\section*{The square-root law of atomic peening}

\subsection*{Result and conventions}

A metal film grows by ion-beam sputtering while a separate beam of Ar ions strikes its surface, as in the deposition of W with ion assistance. The ions drive film atoms inwards. Some of these atoms stay in the film in positions that are not lattice sites, and the film then presses against its substrate. If the retained atoms follow the linear-cascade rate of forward sputtering, taken as $j\sqrt{E}$, the in-plane stress is
\begin{equation}
\sigma=-K\,M\,\frac{j}{R}\,\sqrt{E}.
\label{eq:law}
\end{equation}

The symbols have these meanings.
\begin{itemize}
\item $\sigma$ is the equal-biaxial in-plane stress. Tension is positive, so a negative value is compression.
\item $j$ is the number of assisting ions that reach the film per area and time, and $E$ is the kinetic energy of each ion at the surface.
\item $R$ is the net number of atoms per area and time that take lattice sites in the film. Atoms sputtered off again are already subtracted.
\item $M=Y/(1-\nu)$ is the biaxial modulus, with Young's modulus $Y$ and Poisson's ratio $\nu$.
\item $K$ is a constant of the film material and ion species, with the dimension of energy$^{-1/2}$.
\end{itemize}

Two more quantities describe the retained atoms. Each lattice site occupies the volume $\Omega$. Each retained atom enlarges a free piece of film, at a fixed number of lattice sites, by the relaxation volume $\Delta V=v\,\Omega$, where $v$ is a positive number.

\subsection*{The shared premise: how many atoms one ion leaves behind}

Let $q(E)$ be the mean number of displaced atoms retained per ion. Both derivations start from
\begin{equation}
q(E)=q_0\sqrt{\frac{E}{E_0}},
\label{eq:yield}
\end{equation}
where $q_0$ is the number retained at a reference energy $E_0$.

The square root corresponds to a definite collision model. Let an ion of energy $E$ transfer an energy between $T$ and $T+dT$ to a film atom with the power-law cross-section
\begin{equation}
d\chi=C\,E^{-s}\,T^{-1-s}\,dT,\qquad 0<T<\gamma E,\qquad 0<s<1,
\end{equation}
where $C$ is a constant and $\gamma$ is the largest fraction of its energy that the ion can pass on in one collision. The nuclear stopping cross-section is the energy transfer weighted by this cross-section:
\begin{equation}
S(E)=\int_0^{\gamma E}T\,d\chi
=\frac{C\,\gamma^{1-s}}{1-s}\,E^{1-2s}.
\end{equation}
For $s=1/4$ it becomes
\begin{equation}
S(E)=\frac{4}{3}\,C\,\gamma^{3/4}\sqrt{E}.
\end{equation}
In the linear-cascade model the number of recoils driven through a plane near the surface is proportional to the energy deposited per depth there. With a fixed shape factor, that energy is proportional to $S(E)$. If a fixed fraction of these recoils is retained, equation (\ref{eq:yield}) follows. Another exponent $s$ would replace $\sqrt{E}$ by $E^{1-2s}$ and leave the mechanical steps below unchanged.

\subsection*{Route 1: count the atoms, free the film, press it back}

This route keeps a ledger of atoms for the whole film and then applies Hooke's law to an imagined sequence of steps.

\paragraph{Step 1: the ledger.} During a growth time $t$, an area $A$ of film gains $RAt$ lattice sites. In the same time $jAt$ ions arrive and leave $q(E)\,jAt$ retained atoms. The number of retained atoms per lattice site is therefore
\begin{equation}
c=\frac{q(E)\,jAt}{RAt}=q(E)\,\frac{j}{R}.
\label{eq:ledger}
\end{equation}
Area and time cancel. Growing for longer at constant settings makes the film thicker but does not change $c$.

\paragraph{Step 2: free the film.} Imagine the film detached from its substrate. A piece with $N$ lattice sites has the volume $N\Omega$ without retained atoms and $N\Omega+cN\,v\Omega$ with them. If it expands equally in all directions, its linear strain $e$ obeys
\begin{equation}
(1+e)^3=1+cv.
\end{equation}
Expansion of the cube root gives
\begin{equation}
e=\frac{cv}{3}-\frac{(cv)^2}{9}+\dots
\end{equation}
To first order in $cv$,
\begin{equation}
e=\frac{cv}{3}.
\label{eq:free}
\end{equation}
The second term of the series, divided by the first, has the magnitude $cv/3$. The relative correction at second order is thus as large as the strain itself.

\paragraph{Step 3: press it back.} The substrate is taken as rigid, and the film must fit the area on which it was laid. Its total in-plane strain is zero, so an elastic strain $-e$ has to cancel the free expansion along both in-plane axes. The top surface carries no load, which makes the normal stress $\sigma_{zz}$ zero. Hooke's law for an isotropic film then reads
\begin{equation}
-e=\frac{\sigma-\nu\sigma}{Y}=\frac{1-\nu}{Y}\,\sigma ,
\end{equation}
and hence
\begin{equation}
\sigma=-\frac{Y}{1-\nu}\,e=-M\,e.
\label{eq:press}
\end{equation}

\paragraph{Step 4: combine.} Inserting (\ref{eq:free}), (\ref{eq:ledger}) and (\ref{eq:yield}) in this order gives
\begin{equation}
\sigma=-M\,\frac{v}{3}\,q(E)\,\frac{j}{R}
=-\frac{q_0v}{3\sqrt{E_0}}\;M\,\frac{j}{R}\sqrt{E}.
\end{equation}
This is equation (\ref{eq:law}) with
\begin{equation}
K=\frac{q_0\,v}{3\sqrt{E_0}}.
\label{eq:K}
\end{equation}

\paragraph{A by-product: the normal strain.} The film is free to move along its normal. There the free expansion $e$ and the Poisson response to the in-plane compression add up:
\begin{equation}
\varepsilon_z=e-\frac{2\nu\sigma}{Y}
=e+\frac{2\nu}{1-\nu}\,e
=\frac{1+\nu}{1-\nu}\,e.
\label{eq:normal1}
\end{equation}
The second route must reproduce this strain as well as the stress.

\subsection*{Route 2: follow one layer and minimise its energy}

This route looks at a single thin layer while it is being buried. It finds the density of retained atoms from a rate equation and the stress from an energy, with no imagined detachment.

\paragraph{Step 1: burial.} Measure depth $z$ below the growing surface in unstrained thickness, that is, as the number of lattice sites above the layer per area, times $\Omega$. The surface then moves away from a given layer at the speed
\begin{equation}
u=\Omega R.
\end{equation}
Displaced atoms come to rest over a range of depths. Let $g(z)\,dz$ be the fraction of the retained atoms that stop between $z$ and $z+dz$, so that $\int_0^\infty g\,dz=1$. A layer laid down at time zero lies at depth $ut$ at time $t$. Its number $n$ of retained atoms per unstrained volume grows as
\begin{equation}
\frac{dn}{dt}=q(E)\,j\,g(ut).
\end{equation}
Once the layer lies deeper than the displaced atoms reach, the supply has ended. Substituting $z=ut$ gives the final density
\begin{equation}
n=q(E)\,j\int_0^\infty g(ut)\,dt
=\frac{q(E)\,j}{u}\int_0^\infty g(z)\,dz
=\frac{q(E)\,j}{\Omega R}.
\label{eq:density}
\end{equation}
The shape of $g$ has dropped out. A deeper-reaching beam spreads the same number of atoms over more layers, and each layer stays in the active zone for a longer time.

\paragraph{Step 2: the energy of a strained layer.} A retained atom pushes its neighbours outwards. When the surrounding film is strained, these forces do work, and for small strain the energy of the defect changes by $-p\,(\varepsilon_x+\varepsilon_y+\varepsilon_z)$. The positive constant $p$ is the strength of an isotropic force dipole. With the Lam\'e constants $\lambda$ and $\mu$, the strain-dependent energy per volume is
\begin{equation}
w=\frac{\lambda}{2}(\varepsilon_x+\varepsilon_y+\varepsilon_z)^2
+\mu(\varepsilon_x^2+\varepsilon_y^2+\varepsilon_z^2)
-np\,(\varepsilon_x+\varepsilon_y+\varepsilon_z).
\end{equation}
The principal stresses follow by virtual work as $\sigma_i=\partial w/\partial\varepsilon_i$.

\paragraph{Step 3: let the free surface relax.} The rigid substrate holds $\varepsilon_x=\varepsilon_y=0$. The normal strain takes the value that minimises $w$:
\begin{equation}
\frac{\partial w}{\partial\varepsilon_z}=(\lambda+2\mu)\,\varepsilon_z-np=0,
\qquad
\varepsilon_z=\frac{np}{\lambda+2\mu}.
\label{eq:normal2}
\end{equation}
The in-plane stress at this minimum is
\begin{equation}
\sigma=\frac{\partial w}{\partial\varepsilon_x}
=\lambda\varepsilon_z-np
=-\frac{2\mu}{\lambda+2\mu}\,np .
\label{eq:dipstress}
\end{equation}
Without relaxation along the normal the stress would be $-np$. The free surface removes the part $\lambda/(\lambda+2\mu)$ of it.

\paragraph{Step 4: express the dipole by the relaxation volume.} In an unloaded crystal all three strains are equal to some $\varepsilon$, and minimising $w$ gives $(3\lambda+2\mu)\,\varepsilon=np$. The volume gained per retained atom is $\Delta V=3\varepsilon/n$, so
\begin{equation}
p=\left(\lambda+\frac{2\mu}{3}\right)\Delta V=B\,\Delta V,
\end{equation}
where $B$ is the bulk modulus. For an isotropic solid
\begin{equation}
B=\frac{Y}{3(1-2\nu)},\qquad
\frac{2\mu}{\lambda+2\mu}=\frac{1-2\nu}{1-\nu}.
\end{equation}
Their product is $Y/[3(1-\nu)]=M/3$. Equation (\ref{eq:dipstress}) becomes
\begin{equation}
\sigma=-\frac{M}{3}\,n\,\Delta V .
\end{equation}

\paragraph{Step 5: combine.} With the density (\ref{eq:density}), $\Delta V=v\Omega$ and the yield (\ref{eq:yield}),
\begin{equation}
\sigma=-\frac{M}{3}\,\frac{q(E)\,j}{\Omega R}\,v\Omega
=-\frac{q_0v}{3\sqrt{E_0}}\;M\,\frac{j}{R}\sqrt{E}.
\end{equation}
This is again equation (\ref{eq:law}), with the same $K$ as in (\ref{eq:K}). The normal strain (\ref{eq:normal2}) also agrees with Route 1. Since $B/(\lambda+2\mu)=(1+\nu)/[3(1-\nu)]$ and $n\,\Delta V=cv=3e$, it equals $e\,(1+\nu)/(1-\nu)$, as in (\ref{eq:normal1}).

\subsection*{What each route assumes}

\paragraph{Both routes.}
\begin{itemize}
\item The number retained per ion follows (\ref{eq:yield}), and $q_0$ does not depend on $j$, $R$ or $E$. Retained atoms do not later anneal out.
\item The assisting ions are the sole source of displaced atoms. The vacated surface sites are refilled during growth, and trapped Ar adds no volume.
\item Without retained atoms the film would be free of stress. Thermal mismatch and other growth stresses are set to zero.
\item The film is elastically isotropic, does not yield, and adheres to a rigid substrate. Its top surface carries no load.
\item The relaxation volume is isotropic and the same for every retained atom.
\end{itemize}

\paragraph{Route 1 alone.}
\begin{itemize}
\item All retained atoms lie in the film, none in the substrate, and they are spread evenly through it. The ledger gives an average over the film, and even spreading makes it the local value.
\item The product $cv$ is small enough for the first-order form of the cube root.
\item The final stress does not depend on the order of events, so the film may be filled first and pressed back afterwards. Linear elasticity grants this.
\end{itemize}

\paragraph{Route 2 alone.}
\begin{itemize}
\item The settings are constant while the layer passes through the active zone, and the layer ends up below that zone. Even spreading is then a result for the buried layers.
\item The energy is quadratic in strain, and the defect term is linear in both $n$ and strain. The retained atoms therefore act independently of each other.
\item The layer contains enough retained atoms for their dipoles to be replaced by a uniform density.
\end{itemize}

\subsection*{Worked example: a model metal film}

Take an assisting ion current density of 0.05 mA/cm$^2$, singly charged ions of 200 eV and a growth speed of 0.1 nm/s in unstrained thickness. The film is a model metal with these assumed parameters: site volume 16 \AA$^3$, Young's modulus 400 GPa, Poisson's ratio 0.3, relaxation number $v=$ 1.5, and a retained yield $q_0=$ 0.01 at $E_0=$ 100 eV. The results below belong to this model.

\begin{enumerate}
\item Dividing the current density by the elementary charge gives $j=$ 3.12 × 10¹⁴ cm$^{-2}$\,s$^{-1}$.
\item Dividing the growth speed by $\Omega$ gives $R=$ 6.25 × 10¹⁴ cm$^{-2}$\,s$^{-1}$, so $j/R=$ 0.499.
\item Equation (\ref{eq:ledger}) gives 0.706 retained atoms per hundred lattice sites, and (\ref{eq:free}) gives a free strain of 0.353 \%.
\item The biaxial modulus is 571 GPa, and $K=$ 5.00 × 10⁻⁴ eV$^{-1/2}$.
\item Equation (\ref{eq:law}) gives a compressive stress of magnitude 2.02 GPa. In a film of 50 nm thickness this is a force per width of 101 N/m.
\end{enumerate}

The effect of a change in ion energy depends on what is held constant. At fixed $j$ and $R$ the stress magnitude grows as $\sqrt{E}$. At fixed beam power per area, $P=jE$, and fixed $R$, the law reads
\begin{equation}
\sigma=-K\,M\,\frac{P}{R\sqrt{E}},
\end{equation}
and the magnitude falls as the energy rises. For the model film:

\begin{center}
\begin{tabular}{ccc}
\hline
Ion energy (eV) & $|\sigma|$ at fixed $j$ (GPa) & $|\sigma|$ at fixed $P$ (GPa)\\
\hline
100 & 1.43 & 2.85\\
200 & 2.02 & 2.02\\
400 & 2.85 & 1.43\\
\hline
\end{tabular}
\end{center}

To keep the stress constant while changing the process, keep $j\sqrt{E}/R$ constant. Doubling the growth flux $R$ at fixed energy, for example, calls for twice the ion flux. Under the stated premises, a plot of $\sigma$ against $j\sqrt{E}/R$ is a straight line through the origin with slope $-KM$. If $M$ is known, the slope gives $K$, and through (\ref{eq:K}) the product $q_0v$ for the chosen $E_0$. It does not separate the number of retained atoms from the volume that each one adds.

The stress magnitudes at fixed ion flux and at fixed beam power cross at 200 eV; below this energy the film is more compressed at fixed power, above it at fixed flux. Both are plotted against ion energy for the model film at the growth flux $R$ of the worked example, one with $j=$ 3.12 × 10¹⁴ cm$^{-2}$\,s$^{-1}$ and the other with $P=$ 100 W/m$^2$.

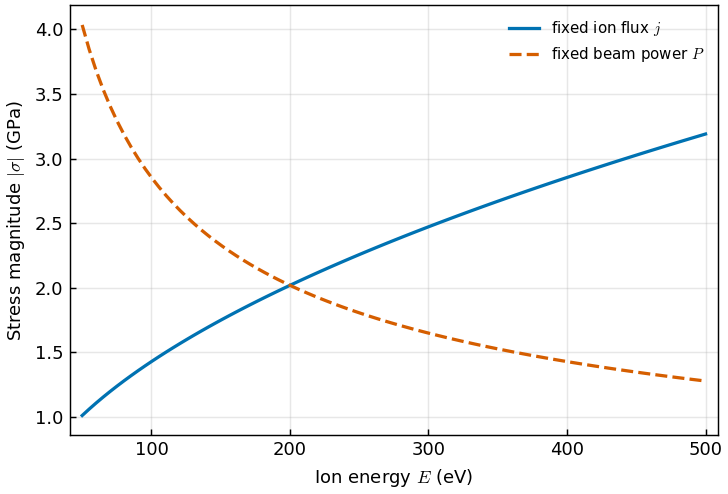

